# Match the level to the observable

A quantum dot with one spin-degenerate orbital at −1 meV and a Coulomb repulsion of 2 meV is held at 2 K under a bias of 1 mV. Rate equations for sequential tunnelling, with cotunnelling and further orbitals left out, give a mean occupation of one electron and a current of 6.3 pA. Each panel replaces this dot by a level without repulsion, equally coupled to both leads. The coloured bars show how full each lead is at the level's energy. Their sum is the electron number on the level; half their difference, blue minus red, times 243 pA is the current.

**One panel reproduces only the occupation, one only the current, and one both. Which is which?**

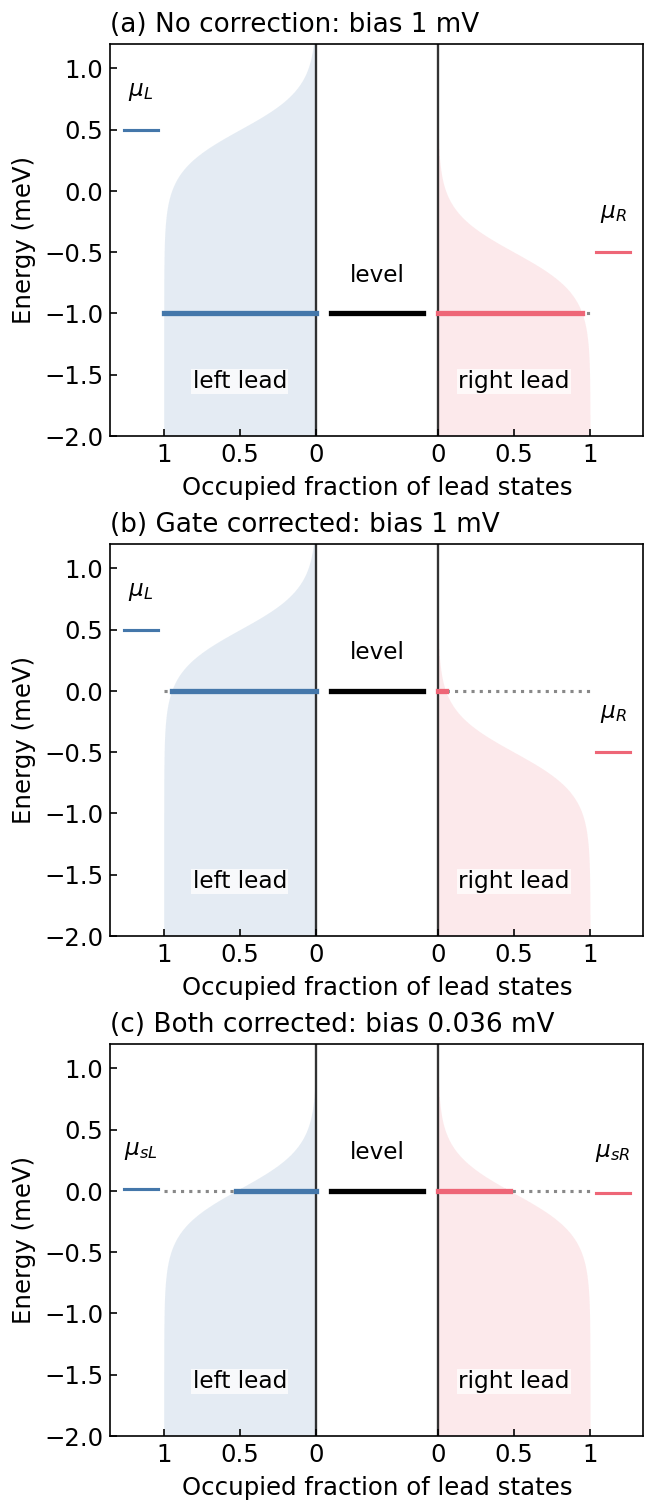

**Line of reasoning**

*Occupation.* The two bars must add up to 1. Panels (b) and (c) pass, one with a long and a short bar, the other with two nearly equal ones. In (a) the sum is close to 2.

*Current.* The bars must differ by $2\times 6.3/243\approx 0.05$. In (c) they do, by a small excess on the left. Panel (b) fails badly. In (a), the short dotted stub at the end of the red bar is the whole difference, and it has the required size.

So (a) gives only the current, (b) only the occupation, and (c) both.

**Why the uncorrected level gets the current right**

In the real dot an electron enters at −1 meV if the other spin is absent and at +1 meV if it is present. Here each case has weight one half. Now look at +1 meV in panel (a): the red shading has vanished, while a thin blue sliver remains, as wide as the stub at −1 meV. The two energies are mirror images about the midpoint of the chemical potentials $\mu_L$ and $\mu_R$, so they carry equal differences, and averaging them changes nothing. The sums are not equal: nearly 2 at the lower energy and nearly 0 at the upper one. Their average is the single electron that (a) misses.

**Which one to use**

- **(a)** needs no correction and gives the current at any bias, provided the gate stays at this symmetric point. With the orbital at 0 meV and a bias of 1.2 mV, it would give 114 pA instead of 76 pA.
- **(b)** is enough if only the occupation matters: one shifted gate, with the true bias kept. That bias then fixes the current too, because a sum of 1 forces the level midway between $\mu_L$ and $\mu_R$.
- **(c)** is the choice when both are needed. Two observables take two adjustable potentials, and the price is a fictitious bias, $\mu_{sL}-\mu_{sR}$, about 28 times smaller than the applied one.